# Kick-out and vacancy contributions to the diffusion of a substitutional metal

A metal M occupies substitutional sites (subscript $s$) and interstitial sites ($i$) in a silicon wafer $-L\le x\le L$. The native defects are self-interstitials ($I$) and vacancies ($V$). They are linked by the kick-out reaction, the vacancy (dissociative) reaction and pair recombination:

$$M_i\rightleftharpoons M_s+I,\qquad M_i+V\rightleftharpoons M_s,\qquad I+V\rightleftharpoons 0 .$$

Concentrations $C$ are numbers per volume. The superscript "eq" marks equilibrium with the metal source at the annealing temperature, so $C_s^{\rm eq}$ is the substitutional solubility. The reduced concentrations are

$$u=\frac{C_s}{C_s^{\rm eq}},\qquad w=\frac{C_i}{C_i^{\rm eq}},\qquad c_I=\frac{C_I}{C_I^{\rm eq}},\qquad c_V=\frac{C_V}{C_V^{\rm eq}} .$$

Each mobile species $X=i,I,V$ has a diffusivity $D_X$ and a transport capacity $P_X=D_XC_X^{\rm eq}$. The premises are:

- **(A)** All species are dilute, the temperature is uniform, the $D_X$ are constant and there is no drift in electric fields. Substitutional metal does not jump.
- **(B)** The bulk has no dislocations, precipitates or other sources and sinks. Both faces hold $w=c_I=c_V=1$.
- **(C)** The kick-out and vacancy reactions are in local equilibrium.
- **(D)** The interstitial metal is at its equilibrium level throughout: $w=1$.
- **(E)** The mobile species store little: the time derivatives of $C_i$, $C_I$ and $C_V$ are dropped beside that of $C_s$.

## 1. At the mass-action law: why one concentration fixes the others

**Problem.** Express the native defect concentrations through $u$. Does pair recombination add a condition?

**Solution.** By (A), the chemical potential of each species differs from its equilibrium value by $k_BT\ln(C/C^{\rm eq})$. The equilibrium values balance in each reaction, so (C) requires the logarithms to balance too: $w=u\,c_I$ and $w\,c_V=u$. Hence

$$c_I=\frac{w}{u},\qquad c_V=\frac{u}{w}. \tag{1}$$

The product is $c_Ic_V=1$, which is the equilibrium condition of pair recombination. The third reaction therefore adds nothing.

With (D), $c_I=1/u$ and $c_V=u$. A region short of substitutional metal is supersaturated with self-interstitials and undersaturated with vacancies. As $u$ falls, the vacancy deficit $1-u$ stays below one, while the self-interstitial excess $1/u-1$ grows without bound. At the faces, (B) and (1) give $u=1$.

## 2. At the balance equations: where the reaction rates go

**Problem.** Find a balance equation that contains no reaction rate, and say what it conserves.

**Solution.** Let $R_K$, $R_D$ and $R_P$ be the net rates per volume of the three reactions, read from left to right. Local equilibrium does not set them to zero: it is the limit in which each net rate is small beside the forward and backward rates whose difference it is. The balances are

$$\begin{aligned}
\partial_tC_s&=R_K+R_D,\\
\partial_tC_i&=D_i\,\partial_x^2C_i-R_K-R_D,\\
\partial_tC_I&=D_I\,\partial_x^2C_I+R_K-R_P,\\
\partial_tC_V&=D_V\,\partial_x^2C_V-R_D-R_P .
\end{aligned}$$

Add the first and fourth and subtract the third. All rates cancel:

$$\partial_t(C_s+C_V-C_I)=D_V\,\partial_x^2C_V-D_I\,\partial_x^2C_I. \tag{2}$$

The bracket is the number of lattice sites minus the number of silicon atoms, per volume. Equation (2) thus conserves silicon: room for a substitutional atom is made by a vacancy that arrives or by a self-interstitial that leaves. Adding the first two balances conserves the metal:

$$\partial_t(C_s+C_i)=D_i\,\partial_x^2C_i. \tag{3}$$

The four balances are unchanged if $R_K$ and $R_P$ are raised, and $R_D$ is lowered, by one common amount. The concentration profiles therefore do not tell which reaction placed a given atom. The "contributions" below are shares of defect transport.

## 3. At the effective diffusivity: why the terms add

**Problem.** Reduce (2) to a diffusion equation for $C_s$, and state what (E) demands of the native defects.

**Solution.** With $c_V=u$ and $c_I=1/u$, the defect fluxes are

$$J_V=-D_V\,\partial_xC_V=-P_V\,\partial_xu,\qquad J_I=-D_I\,\partial_xC_I=+\frac{P_I}{u^2}\,\partial_xu .$$

The right side of (2) is $-\partial_xJ$ with

$$J=J_V-J_I=-\left(P_V+\frac{P_I}{u^2}\right)\partial_xu .$$

The two defects flow in opposite directions and enter (2) with opposite signs, so their effects add. The chain rule turns the left side of (2) into $S\,\partial_tC_s$, with the storage factor

$$S=1+\frac{C_V^{\rm eq}}{C_s^{\rm eq}}+\frac{C_I^{\rm eq}}{C_s^{\rm eq}u^2}. \tag{4}$$

Premise (E) sets $S=1$, which demands $C_V^{\rm eq}\ll C_s^{\rm eq}$ and $C_s^2\gg C_I^{\rm eq}C_s^{\rm eq}$. Then

$$\boxed{\;\partial_tC_s=\partial_x\!\left(D_{\rm eff}\,\partial_xC_s\right),\qquad D_{\rm eff}=\frac{D_VC_V^{\rm eq}}{C_s^{\rm eq}}+\frac{D_IC_I^{\rm eq}\,C_s^{\rm eq}}{C_s^2}\;} \tag{5}$$

The diffusivity of the metal itself does not appear. With the abbreviations $D_I^*=P_I/C_s^{\rm eq}$, $D_V^*=P_V/C_s^{\rm eq}$ and $r=P_V/P_I$,

$$D_{\rm eff}=D_V^*+\frac{D_I^*}{u^2}=D_I^*\left(r+\frac1{u^2}\right).$$

The coefficient stands inside the outer derivative. Writing $\partial_tu=D_{\rm eff}\,\partial_x^2u$ would lose the term $-2D_I^*(\partial_xu)^2/u^3$.

## 4. At the crossover: what "dominate" means

**Problem.** Find the share of $J$ carried by self-interstitials and the concentration at which it is one half. Then find their share in the total uptake of the wafer, and the time constant of the final approach to saturation.

**Solution.** The local share is

$$f_I=\frac{-J_I}{J}=\frac{P_I}{P_I+P_Vu^2}=\frac{1}{1+ru^2}.$$

It falls as $u$ rises and passes one half at $u=r^{-1/2}$. Self-interstitials therefore dominate for

$$\boxed{\;C_s<C_\times=C_s^{\rm eq}\sqrt{\frac{D_IC_I^{\rm eq}}{D_VC_V^{\rm eq}}}\;} \tag{6}$$

If the wafer starts below the solubility, the maximum principle for (5) keeps $u\le1$. For $P_I<P_V$, the crossover lies below the solubility: vacancies dominate next to the faces, and self-interstitials wherever $C_s<C_\times$. For $P_I>P_V$, self-interstitials dominate throughout the in-diffusion.

Integration over the wafer gives the rate of uptake per area as $J(-L)-J(L)$. Both fluxes are taken at $u=1$. The fraction of the uptake made possible by self-interstitials leaving through the faces is thus $1/(1+r)$ at every time, whatever the interior profile.

Near saturation, (5) linearises about $u=1$, with diffusivity $D_I^*+D_V^*$. The slowest mode of $1-u$ that vanishes at the faces is $\cos(\pi x/2L)$, and it decays with the time constant

$$\tau=\frac{4L^2}{\pi^2\,(D_I^*+D_V^*)}. \tag{7}$$

This last stage depends on the sum of the two capacities and does not separate them.

## 5. At premise (D): how fast the interstitial metal has to be

**Problem.** Drop (D) but keep (E). For $0<u<1$, bound $1-w$ and find the diffusivity that replaces $D_{\rm eff}$.

**Solution.** Under (E), the left sides of (2) and (3) are both $\partial_tC_s$. Subtracting them shows that $P_iw-P_Vc_V+P_Ic_I$ has zero second derivative in $x$. This combination equals $P_i-P_V+P_I$ at both faces, so it has that value everywhere. With (1) and $\varepsilon=P_I/P_i$,

$$1-w=\varepsilon\left[\frac wu-1+r\left(1-\frac uw\right)\right]. \tag{8}$$

The left side falls with $w$ and vanishes at $w=1$. The right side rises with $w$ and vanishes at $w=u$. There is therefore one positive root, with $u<w<1$. Putting $w=1$ on the right gives the bound

$$0<1-w<\varepsilon\,(1-u)\left(\frac1u+r\right). \tag{9}$$

Equation (3) now reads $\partial_tu=(P_i/C_s^{\rm eq})\,\partial_x^2w$, a diffusion equation with the coefficient $\tilde D=(P_i/C_s^{\rm eq})\,dw/du$. Implicit differentiation of (8) gives

$$\tilde D=D_I^*\,\frac{w/u^2+r/w}{1+\varepsilon/u+\varepsilon ru/w^2}. \tag{10}$$

When $\varepsilon(1/u+r)\ll1$, both $w$ and the denominator tend to one, and $\tilde D$ tends to $D_{\rm eff}$. The statement that native defects limit the exchange thus means

$$P_i\gg \frac{P_I}{u}+P_V .$$

The factor $1/u$ makes this condition stricter where there is little metal. For $r=0$, equation (8) is linear in $w$, and

$$w=\frac{(1+\varepsilon)\,u}{u+\varepsilon},\qquad \tilde D=\frac{(1+\varepsilon)\,D_I^*}{(u+\varepsilon)^2}. \tag{11}$$

A finite supply of interstitial metal therefore removes the divergence of the diffusivity at $u=0$.

Premise (B) matters as well. If bulk sinks held $c_I=c_V=1$ everywhere, they would add terms to (2), and (1) would give $u=w$. Equation (3) would then yield the constant diffusivity $P_i/(C_s^{\rm eq}+C_i^{\rm eq})$, with no trace of the native defects.

## 6. At the inverse square: the profile it produces

**Problem.** For $r=0$, find a symmetric solution of (5) of the form $u=m(t)/y(x)$ with $y(0)=1$, so that $m$ is the value at the centre.

**Solution.** For $r=0$, equation (5) is $\partial_tu=-D_I^*\,\partial_x^2(1/u)$. The variables separate:

$$\frac{m\,\dot m}{D_I^*}=-y\,y''=\lambda ,$$

with $\lambda>0$ for a filling wafer. Multiply $y''=-\lambda/y$ by $y'$ and integrate from the centre, where $y'=0$, to get $y'^2=-2\lambda\ln y$. The substitution $y=e^{-\sigma^2}$ gives $|dx|=\sqrt{2/\lambda}\;e^{-\sigma^2}d\sigma$. Hence $|x|=\ell\,\operatorname{erf}\sigma$, where $\ell^2=\pi/(2\lambda)$. The time equation integrates directly, and

$$\operatorname{erf}\sqrt{\ln\frac um}=\frac{|x|}{\ell},\qquad m^2=m_0^2+\frac{\pi D_I^*t}{\ell^2}, \tag{12}$$

where $m_0$ is the initial value at the centre.

The profile is U-shaped: it is convex, since $(1/y)''=(\lambda+2y'^2)/y^3>0$, and it diverges at $|x|=\ell$. For $m_0=0$ its centre rises as $\sqrt t$. With $\ell=L$, the centre then reaches a level $u_m$ at the time

$$t_0=\frac{L^2u_m^2}{\pi D_I^*}. \tag{13}$$

This solution does not hold $u=1$ at the faces and contains no vacancy term. The next problem restores both.

## 7. At the filling time: both defects and the true boundary value

**Problem.** Let $u$ obey (5) with any $r\ge0$, with $u=1$ at the faces and a uniform initial value that tends to zero. Bound the time $t_m$ at which the centre reaches $u_m<1$.

**Solution.** Use the comparison principle for parabolic equations: a subsolution that starts below a solution, and stays below it on the boundary, remains below it.

*Upper bound.* Take (12) with $m_0=0$ and with $\ell>L$ chosen so that

$$\frac L\ell=\operatorname{erf}\sqrt{\ln(1/u_m)} .$$

Its value at the faces rises to one just as its centre reaches $u_m$, at the time $t_0\ell^2/L^2$. Until then it lies below the true boundary value. It is convex, so the vacancy term $D_V^*\,\partial_x^2u$ that it omits is positive, which makes it a subsolution of (5). The true centre therefore reaches $u_m$ no later.

*Lower bound.* Introduce

$$z=\frac1u+r\left(\frac32-u\right),\qquad \frac{dz}{du}=-\frac{D_{\rm eff}}{D_I^*}.$$

Equation (5) becomes $\partial_tu=-D_I^*\,\partial_x^2z$, or $\partial_tz=D_{\rm eff}\,\partial_x^2z$. For $u\le1$,

$$z^2-\frac1{u^2}-r=\frac{3r(1-u)}{u}+r^2\left(\frac32-u\right)^2\ge0 ,$$

so $D_{\rm eff}\le D_I^*z^2$.

Let $Y=y/m$ be the reciprocal of (12), with $\ell=L$ and with $m_0$ equal to the initial value of $u$. It obeys $\partial_tY=D_I^*Y^2\,\partial_x^2Y$ and is concave. It starts below $z$ and vanishes at the faces. At a point where $Y$ touches $z$ from below, $\partial_x^2z\ge\partial_x^2Y$, and so

$$\partial_tz\ge D_{\rm eff}\,\partial_x^2Y\ge D_I^*Y^2\,\partial_x^2Y=\partial_tY .$$

Thus $Y$ is a subsolution and $z\ge Y$. At the centre, with $m_0\to0$, this reads $z\ge L/\sqrt{\pi D_I^*t}$. Solving for $t$ and joining the two bounds gives

$$\frac{t_0}{\left[1+ru_m\left(\tfrac32-u_m\right)\right]^2}\;\le\;t_m\;\le\;\frac{t_0}{\left[\operatorname{erf}\sqrt{\ln(1/u_m)}\right]^2}. \tag{14}$$

At fixed $r$, both bounds tend to $t_0$ as $u_m\to0$. Within (5), the early rise at the centre therefore fixes $D_I^*$, the final decay (7) fixes $D_I^*+D_V^*$, and the two together separate the contributions.

## 8. Zinc in dislocation-free silicon at 1050 °C

**Problem.** A dislocation-free wafer of half-thickness $L$ = 0.25 mm is annealed at 1050 °C with a Zn source on both faces. Treat it as a model system obeying (A) to (C). Its assumed solubility is $C_s^{\rm eq}$ = 1 × 10¹⁶ cm⁻³, and the table lists its other assumed parameters. The temperature enters through these values, and all results are the model's.

| Species | Assumed $D_X$ (cm²/s) | Assumed $C_X^{\rm eq}$ (cm⁻³) |
|---|---|---|
| Interstitial Zn | 2 × 10⁻⁵ | 1 × 10¹⁴ |
| Self-interstitial | 1 × 10⁻⁵ | 2 × 10¹² |
| Vacancy | 5 × 10⁻⁶ | 1 × 10¹² |

Decide which defect dominates, test (D) and the storage factor for $u\ge$ 0.2, and find how long the centre takes to reach $u_m$ = 0.2.

**Solution.** *Dominant defect.* The capacities are $P_i$ = 2.0 × 10⁹, $P_I$ = 2.0 × 10⁷ and $P_V$ = 5.0 × 10⁶, each in cm⁻¹ s⁻¹. They give $r$ = 0.25 and $\varepsilon$ = 0.010, with $D_I^*$ = 2.0 × 10⁻⁹ cm²/s and $D_V^*$ = 5.0 × 10⁻¹⁰ cm²/s.

By (6), the crossover lies at $C_\times$ = 2.0 × 10¹⁶ cm⁻³, which is 2.0 times the solubility. Self-interstitials thus dominate at every concentration reached during in-diffusion. Their outflow accounts for 80 % of the Zn uptake, and the inflow of vacancies for the rest. To bring the crossover below the solubility, $P_V$ would have to grow by more than a factor of 4.0.

The next table evaluates (5) and $f_I$ at three levels. Its last two columns come from the root of (8) and from (10).

| $u$ | $D_{\rm eff}$ (cm²/s) | $f_I$ (%) | $w$ | $\tilde D/D_{\rm eff}$ |
|---|---|---|---|---|
| 0.2 | 5.05 × 10⁻⁸ | 99.0 | 0.960 | 0.915 |
| 0.5 | 8.50 × 10⁻⁹ | 94.1 | 0.989 | 0.970 |
| 0.9 | 2.97 × 10⁻⁹ | 83.2 | 0.999 | 0.986 |

*Premises.* Both $S-1$ in (4) and the bound (9) fall as $u$ rises, so the lowest level sets their largest values in this range. There $S-1$ = 0.0051, and (9) limits the deficit of interstitial Zn to 4.2 %. The finite supply of Zn lowers the diffusivity at that level by 8.5 %.

*Filling time.* Equation (13) gives $t_0$ = 3980 s, and (14) places the solution of (5) between 3510 s and 4630 s.

These times apply (5) from $u=0$ upward, which includes levels where the condition of Problem 5 is not met. For $r=0$, the effect of the finite supply follows from (11): $u+\varepsilon$ obeys the equation of Problem 6 with $D_I^*$ replaced by $(1+\varepsilon)D_I^*$. In (12), with $\ell=L$, the centre then has to rise from $m_0=\varepsilon$ to $m=u_m+\varepsilon$. This multiplies $t_0$ by

$$\frac{(u_m+\varepsilon)^2-\varepsilon^2}{(1+\varepsilon)\,u_m^2}=\frac{1+2\varepsilon/u_m}{1+\varepsilon},$$

which is 1.09 here.

*Comparison with vacancies alone.* With $D_I^*=0$, equation (5) is linear. Expanding $1-u$ in the cosine modes of the wafer gives, at the centre,

$$u(0,t)=1-\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\!\left[-\frac{(2n+1)^2\pi^2D_V^*t}{4L^2}\right].$$

This reaches $u_m$ at $D_V^*t/L^2$ = 0.185, that is, after 2.31 × 10⁵ s. That time exceeds the upper bound in (14) by a factor of 50.

With both defects, the final approach to saturation has the time constant $\tau$ = 1.01 × 10⁵ s from (7), shorter than with vacancies alone by the factor $1+1/r$ = 5.0. In this model, self-interstitials therefore speed up the early filling of the centre more than the final saturation, because their term in $D_{\rm eff}$ grows as $1/C_s^2$ where Zn is scarce.

The plot below shows $D_{\rm eff}$ from (5) and $\tilde D$ from (10) against $u$, for $r$ = 0.25 and $\varepsilon$ = 0.010, both with premise (E) retained. Near saturation the two nearly coincide, at about 5.0 times the vacancy term $D_V^*$. As $u$ falls, $D_{\rm eff}$ grows as $1/u^2$ without bound, whereas the finite supply of Zn makes $\tilde D$ level off below $u\approx\varepsilon$, towards about $D_I^*/\varepsilon^2$ = 2.0 × 10⁻⁵ cm²/s.

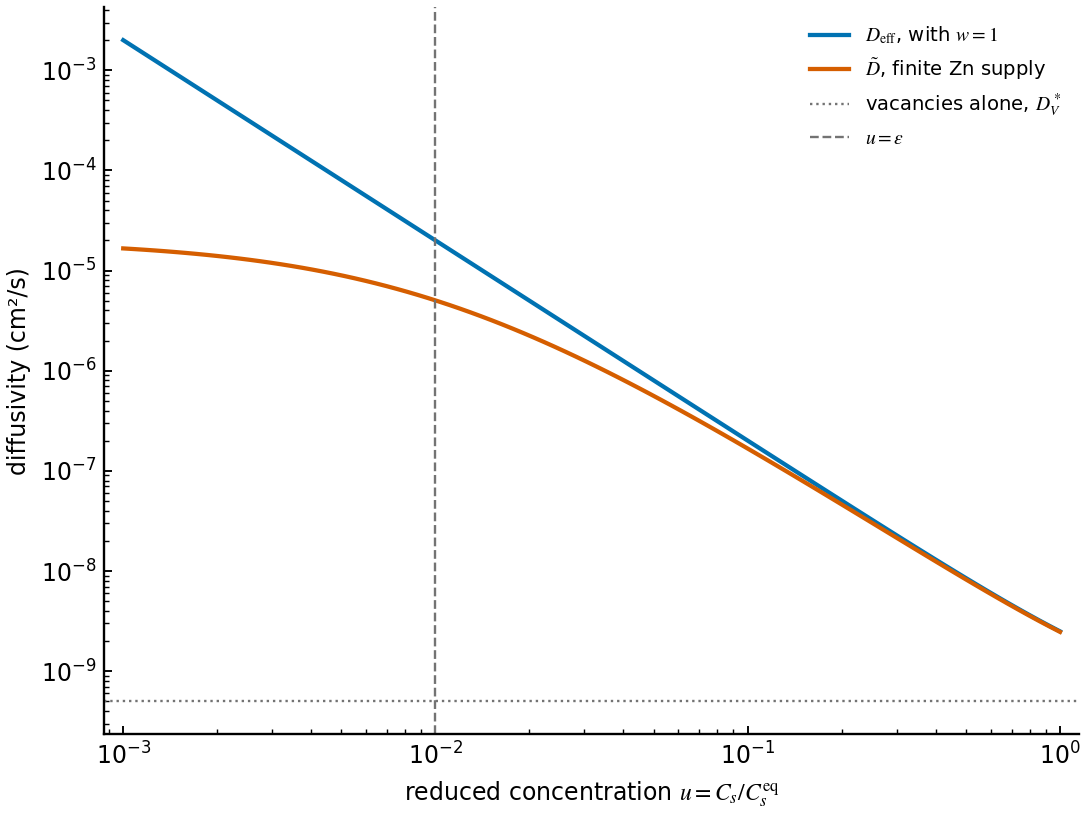

